# How well do 500 devices fix a threshold spread?

## 1. The model and its dimensionless groups

Let $n$ independent simulated transistors have threshold voltages $V_1,\dots,V_n$, drawn from one distribution with standard deviation $\sigma$ and finite moments up to the eighth. The sample variance is

$$s^2=\frac1{n-1}\sum_{i=1}^n (V_i-\bar V)^2 .$$

The relative standard error is $r=\mathrm{SD}(s)/\sigma$, where SD is taken over repeated ensembles. The excess kurtosis is $K=\mu_4/\sigma^4-3$, with $\mu_4$ the fourth central moment.

The model gate has width $W$ and length $L$ and is tiled by $N=WL/d^2$ equal square TiN grains of side $d$. Each grain independently takes the higher of two work functions with probability $p$. The threshold follows the area average,

$$V=V_0+\frac{\Delta}{N}B,$$

where $B$ is the number of higher-work-function grains and $\Delta$ is the work-function difference divided by the elementary charge. Everything else is identical from device to device.

**Predict:** which of $V_0,\Delta,W,L,d,n,p$ can $r$ depend on?

The offset $V_0$ drops out of $s$. The factor $\Delta$ multiplies both $s$ and $\sigma$, so it drops out of their ratio. The lengths enter through $N$. Hence $r=f(n,N,p)$: three pure numbers remain.

## 2. Large ensembles

Measure each threshold from its mean, $x_i=V_i-E[V]$. Then

$$s^2=\frac1n\sum_i x_i^2-\frac1{n(n-1)}\sum_{i\ne j}x_ix_j .$$

**Predict:** are the two sums correlated?

They are not: each product of their terms contains some $x_j$ to the first power, and its mean is zero. The variances therefore add:

$$v\equiv\frac{\mathrm{Var}(s^2)}{\sigma^4}=\frac{K+2}{n}+\frac{2}{n(n-1)} .$$

Now write $s/\sigma=\sqrt{1+\delta}$, with $E[\delta]=0$ and $E[\delta^2]=v$. Since $E[s^2]=\sigma^2$,

$$r^2=1-\left(\frac{E[s]}{\sigma}\right)^2 .$$

This identity holds for every $n\ge2$ and gives $r\le1$. The expansion $\sqrt{1+\delta}=1+\delta/2-\delta^2/8+\delta^3/16+\dots$ has a remainder after the cubic term bounded by a constant times $\delta^4$ on $\delta\ge-1$. The third and fourth moments of $\delta$ are of order $n^{-2}$. So $E[s]/\sigma=1-v/8+O(n^{-2})$, and for fixed $K>-2$

$$\boxed{\,r\simeq\sqrt{\frac{K+2}{4n}}\,},\qquad n\to\infty .$$

The mean of $s$ lies below $\sigma$ by the fraction $r^2/2$ to leading order. A Gaussian distribution has $K=0$, which gives $r\simeq1/\sqrt{2n}$.

### The next term for a Gaussian

With $\nu=n-1$, the quantity $\nu s^2/\sigma^2$ is chi-square distributed with $\nu$ degrees of freedom. Its central moments give

$$E[\delta^2]=\frac2\nu,\quad E[\delta^3]=\frac8{\nu^2},\quad E[\delta^4]=\frac{12}{\nu^2}+\frac{48}{\nu^3}.$$

Including the quartic term $-5\delta^4/128$,

$$\frac{E[s]}{\sigma}=1-\frac1{4\nu}+\frac1{32\nu^2}+O(\nu^{-3}).$$

Insert this in the identity for $r^2$ and return to $n$:

$$r=\frac1{\sqrt{2n}}\left[1+\frac3{8n}+O(n^{-2})\right].$$

**Predict:** at the smallest ensemble, $n=2$, is the true error above or below $1/\sqrt{2n}=1/2$?

Here $s=|V_1-V_2|/\sqrt2$ is the magnitude of a Gaussian variable of standard deviation $\sigma$, so $E[s]=\sigma\sqrt{2/\pi}$. The result is $r=\sqrt{1-2/\pi}$ = 0.603, above 1/2.

## 3. From grains to kurtosis

Let $q=p(1-p)$. For a single grain, scored 0 or 1, the variance is $q$ and the fourth central moment is

$$p(1-p)^4+(1-p)p^4=q(1-3q).$$

Its excess kurtosis is thus $K_1=(1-6q)/q$. For $N$ independent grains the second and fourth cumulants both grow as $N$, and $K$ is the fourth cumulant divided by the square of the second. Therefore

$$\sigma=\Delta\sqrt{\frac qN},\qquad K=\frac{1-6q}{Nq}.$$

### Many grains

At fixed $p$ and large $N$,

$$r\simeq\frac1{\sqrt{2n}}\left[1+\frac{1-6q}{4Nq}+O(N^{-2})\right].$$

**Predict:** does the grain structure raise or lower the relative error?

Both can happen. The correction changes sign at $q=1/6$, that is at $p=(1-1/\sqrt3)/2$ = 0.211 and at its mirror value $1-p$. Between these two values $K<0$ and the error is below the Gaussian one; outside them it is above.

### Few grains

For $N=1$,

$$K+2=\frac{(1-2p)^2}{p(1-p)} .$$

At $p=1/2$ this vanishes, and the leading formula predicts no error at order $n^{-1/2}$.

**Predict:** what remains?

The second term of $v$ remains, $2/[n(n-1)]$, and $r\simeq\sqrt v/2\simeq1/(\sqrt2\,n)$. The error now falls as $1/n$.

To locate the crossover, set $p=1/2+\varepsilon$. For small $\varepsilon$, $K+2\simeq16\varepsilon^2$. The two terms of $v$ are equal at

$$|\varepsilon|_\times=\frac1{\sqrt{8(n-1)}} .$$

For $n$ = 500 this is 0.0158. Closer to $p=1/2$ the $1/n$ law holds; farther away the $n^{-1/2}$ law takes over.

For $N\ge2$ this special point disappears. Since $q\le1/4$, we have $K\ge-2/N$, hence $K+2\ge1$, and the leading error keeps its $n^{-1/2}$ scaling at every fixed $p$ between 0 and 1.

## 4. Rare grains

Let $p\to0$ at fixed $N$, after $n$ has been taken large. Expanding $1/q=1/p+1+O(p)$ gives

$$K+2=\frac1{Np}\left[1+(2N-5)p+O(p^2)\right],$$

$$r\simeq\frac1{2\sqrt{nNp}}\left[1+\left(N-\tfrac52\right)p\right].$$

The leading term contains a single group, $M=nNp$, the expected number of rare grains in the whole ensemble.

**Predict:** what happens to $r$ when $M$ itself becomes small? The formula above diverges, yet $r\le1$.

Take $n\to\infty$ and $Np\to0$ with $M$ fixed. The rare grains then sit in different devices with probability tending to one, and their total number $J$ follows a Poisson distribution of mean $M$. In this limit $s^2/\sigma^2\to J/M$, so

$$r^2=1-\frac{\left(E[\sqrt J]\right)^2}{M},\qquad E[\sqrt J]=\sum_{j=0}^{\infty}e^{-M}\frac{M^j}{j!}\sqrt j .$$

For small $M$ the term $j=1$ leads, $E[\sqrt J]\simeq M$, and

$$r\simeq1-\frac M2 .$$

For large $M$, put $\delta=J/M-1$. Its moments are $E[\delta^2]=1/M$, $E[\delta^3]=1/M^2$ and $E[\delta^4]=3/M^2+O(M^{-3})$. The square-root expansion gives $E[\sqrt J]/\sqrt M=1-1/(8M)-7/(128M^2)+\dots$, and therefore

$$r\simeq\frac1{2\sqrt M}\left[1+\frac3{16M}\right].$$

The leading forms, $1$ and $1/(2\sqrt M)$, meet at $M=1/4$. The Poisson sum gives $r$ = 0.885 there.

The Poisson curve bends smoothly away from $r=1$ and approaches $1/(2\sqrt M)$ from above as $M$ grows. It is plotted against $M$ in the limit $n\to\infty$, $Np\to0$, together with the two leading forms and their meeting point $M=1/4$.

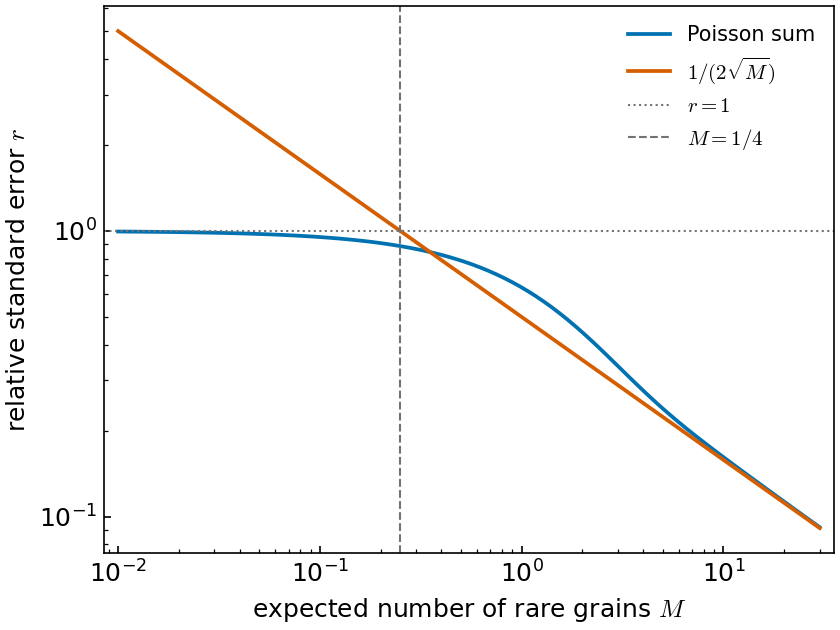

## 5. Where the grain statistics take over

Take $K=2$ as the crossover between Gaussian and rare-grain behaviour: the kurtosis then contributes as much to $K+2$ as the Gaussian term does. Setting $(1-6q)/(Nq)=2$ gives

$$q_\times=\frac1{2N+6},\qquad p_\times=\frac{1-\sqrt{1-4q_\times}}2,$$

or, at fixed $p$ with $q<1/6$,

$$N_\times=\frac{1-6q}{2q}.$$

For $p\ll1$ this is $Np\simeq1/2$: about one rare grain in every two devices.

| Regime | Leading $r$ | Leading correction or boundary |
|---|---|---|
| Gaussian, large $n$ | $1/\sqrt{2n}$ | factor $1+3/(8n)$ |
| Large $n$, then large $N$ | $1/\sqrt{2n}$ | factor $1+K/4$ |
| $N=1$, $p=1/2$, large $n$ | $1/(\sqrt2\,n)$ | ends near $\varepsilon_\times=1/\sqrt{8(n-1)}$ |
| $Np\ll1\ll M$ | $1/(2\sqrt M)$ | factor $1+3/(16M)$ at $Np\to0$ |
| $Np\to0$, $M\ll1$ | $1$ | subtract $M/2$ |

## 6. Numbers for 500 metal-gate transistors

Take $n$ = 500, $W$ = 40 nm and $L$ = 20 nm. The grain side $d$ = 10 nm and the work-function step $\Delta$ = 0.2 V are assumed, and so are the three values of $p$ in the table. The gate then holds $N$ = 8 grains. The results belong to this model gate. They use $r=\sqrt{(K+2)/(4n)}$, and the last column is the absolute standard error $\sigma r$.

| $p$ (assumed) | $\sigma$ (mV) | $K$ | $r$ (%) | $\sigma r$ (mV) |
|---|---|---|---|---|
| 0.4 | 34.6 | −0.229 | 2.98 | 1.03 |
| 0.1 | 21.2 | 0.639 | 3.63 | 0.771 |
| 0.01 | 7.04 | 11.9 | 8.33 | 0.586 |

The Gaussian formula gives 3.16 % for all three rows. It overstates the relative error in the first row and understates it in the other two.

For this grain count the crossover lies at $p_\times$ = 0.0477. The last row is on the rare-grain side: its whole ensemble contains $M$ = 40 rare grains on average. At the same $p$, the gate would reach $K=2$ at $N_\times$ = 47.5 grains, an area of 4750 nm².

**Predict:** make the gate area four times larger, keeping $n$, $d$ and $p$. What happens to $\sigma$, to $r$ and to $\sigma r$ when $N$ is already large?

The spread $\sigma$ halves because it scales as $N^{-1/2}$. The relative error stays at $1/\sqrt{2n}$ to leading order. The absolute error $\sigma r$ therefore halves too.

**Predict:** how many devices bring the relative error down to a target $r_*$?

Inverting the leading formula gives

$$n_*=\frac{K+2}{4r_*^2}.$$

For $r_*$ = 0.02, rounding up to the next integer gives 1107 devices for the first row and 8673.0 for the last. Halving the target multiplies $n_*$ by four in either case, while the kurtosis sets the prefactor.